# Snapshot projection error in a two-node power module

**Problem.** A model of a silicon carbide power module has two nodes: dies with substrate, and baseplate. Their assumed heat capacities are $C_1=$ 20 J/K and $C_2=$ 80 J/K. Two instants of a drive cycle give these temperature rises above the coolant:

| Snapshot | Dies $x_i$ (K) | Baseplate $z_i$ (K) |
|---|---|---|
| $s_1$ | 80 | 20 |
| $s_2$ | 50 | 35 |

Find the one-dimensional subspace with the smallest summed squared projection error, and compare that error with the correlation eigenvalues.

**Conventions.** The inner product is $\langle s,s'\rangle=w_1xx'+w_2zz'$ with $w_n=C_n/(C_1+C_2)$. No mean is subtracted, and the correlation matrix $K_{ij}=\langle s_i,s_j\rangle$ carries no factor $1/M$.

## 1. Direct minimisation

Every unit vector has the form $e(\theta)=(\cos\theta/\sqrt{w_1},\ \sin\theta/\sqrt{w_2})$. By Pythagoras, the summed error is

$$J(\theta)=\sum_i\left(\|s_i\|^2-\langle s_i,e\rangle^2\right)=\frac{A+B}{2}-\frac{A-B}{2}\cos2\theta-D\sin2\theta,$$

$$A=w_1\sum_i x_i^2,\qquad B=w_2\sum_i z_i^2,\qquad D=\sqrt{w_1w_2}\sum_i x_iz_i .$$

Hence

$$J_{\min}=\frac{A+B}{2}-\sqrt{\left(\frac{A-B}{2}\right)^2+D^2}.$$

Here $A>B$ and $D>0$, so the minimum lies at $\tan2\theta_*=2D/(A-B)$ with $0<2\theta_*<\pi/2$. It is unique up to the sign of $e$. The numbers are $\theta_*=$ 39.9° and $J_{\min}=$ 178.7 K².

## 2. Correlation eigenvalues

The entries are $K_{11}=$ 1600 K², $K_{22}=$ 1480 K² and $K_{12}=$ 1360 K². The eigenvalues are

$$\lambda_{1,2}=\frac{K_{11}+K_{22}}{2}\pm\sqrt{\left(\frac{K_{11}-K_{22}}{2}\right)^2+K_{12}^2},$$

that is, $\lambda_1=$ 2901 K² and $\lambda_2=$ 178.7 K².

The two calculations agree because trace and determinant agree:

$$K_{11}+K_{22}=A+B,\qquad K_{11}K_{22}-K_{12}^2=AB-D^2=w_1w_2(x_1z_2-x_2z_1)^2 .$$

Therefore $J_{\min}=\lambda_2$, the discarded eigenvalue.

The angle $\theta$ of the trial vector $e(\theta)$ is varied over half a turn in the figure, which shows $J(\theta)$ and the separate errors of the two snapshots, with the tabulated temperature rises and $C_1=$ 20 J/K, $C_2=$ 80 J/K held fixed. Each separate error falls to zero at its own angle; their sum has its minimum between these angles, where it touches the line $\lambda_2$.

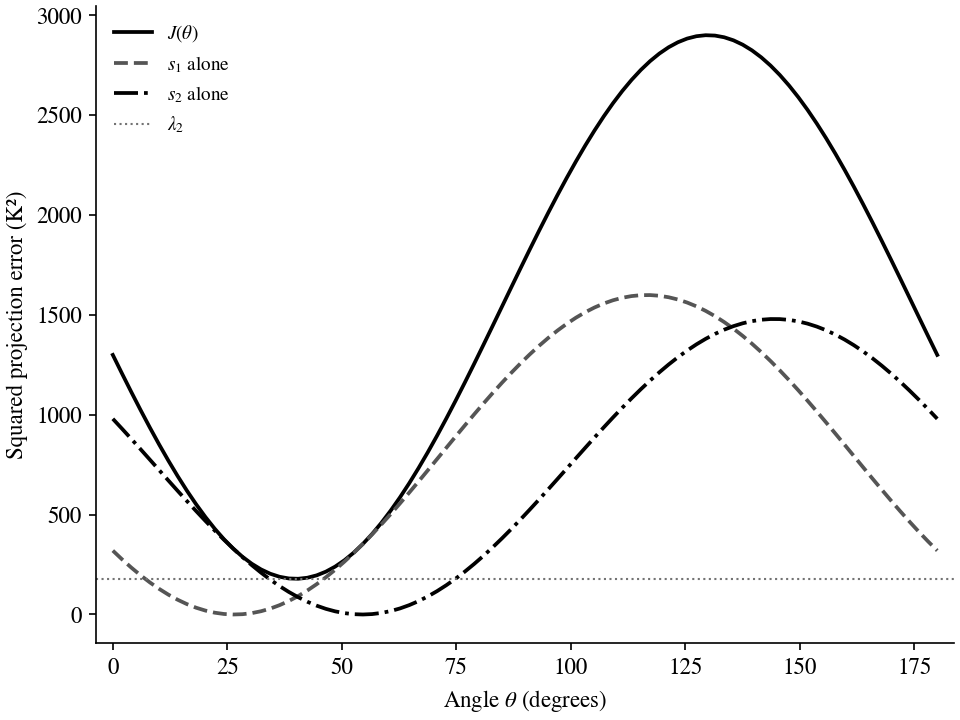

## 3. The minimising mode

The unit eigenvector $v\propto(K_{12},\ \lambda_1-K_{11})$ of $K$ defines the mode

$$\varphi_1=\frac{v_1s_1+v_2s_2}{\sqrt{\lambda_1}},\qquad \langle s_i,\varphi_1\rangle=\frac{(Kv)_i}{\sqrt{\lambda_1}}=\sqrt{\lambda_1}\,v_i .$$

Its norm is 1 and it captures $\lambda_1(v_1^2+v_2^2)=\lambda_1$. It thus attains the minimum, and $\varphi_1=\pm e(\theta_*)$. Its components are (1.71, 0.718).

The separate errors $K_{ii}-\lambda_1v_i^2$ are 85.40 K² and 93.28 K². Their sum is $\lambda_2$, or 5.80% of $\sum_i\|s_i\|^2$.

## 4. Comparison with the general statement

Take $M$ snapshots in a real inner-product space. Let $K$ have rank $\rho$, orthonormal eigenvectors $v^{(k)}$ and eigenvalues $\lambda_1\ge\dots\ge\lambda_M\ge0$. For $1\le r\le\rho$,

$$\min_{\dim V=r}\sum_{i=1}^{M}\|s_i-P_Vs_i\|^2=\sum_{k=r+1}^{M}\lambda_k ,$$

where $P_V$ is the orthogonal projector onto $V$. The minimum is attained by the span of $\varphi_k=\lambda_k^{-1/2}\sum_i v_i^{(k)}s_i$, $k\le r$.

*Proof.* An orthonormal basis $\psi_j$ of $V$ captures $\sum_j\langle\psi_j,R\psi_j\rangle$, with $Ru=\sum_i\langle s_i,u\rangle s_i$. The $\rho$ modes $\varphi_k$ are orthonormal, span the snapshots and satisfy $R\varphi_k=\lambda_k\varphi_k$; $R$ vanishes on their orthogonal complement. Ky Fan's maximum principle bounds the captured sum by $\lambda_1+\dots+\lambda_r$, which $\varphi_1,\dots,\varphi_r$ attain. Subtracting from $\sum_i\|s_i\|^2=\operatorname{tr}K$ gives the result. ∎

The module is the case $M=\rho=2$, $r=1$: the right-hand side is $\lambda_2$, as found by direct minimisation.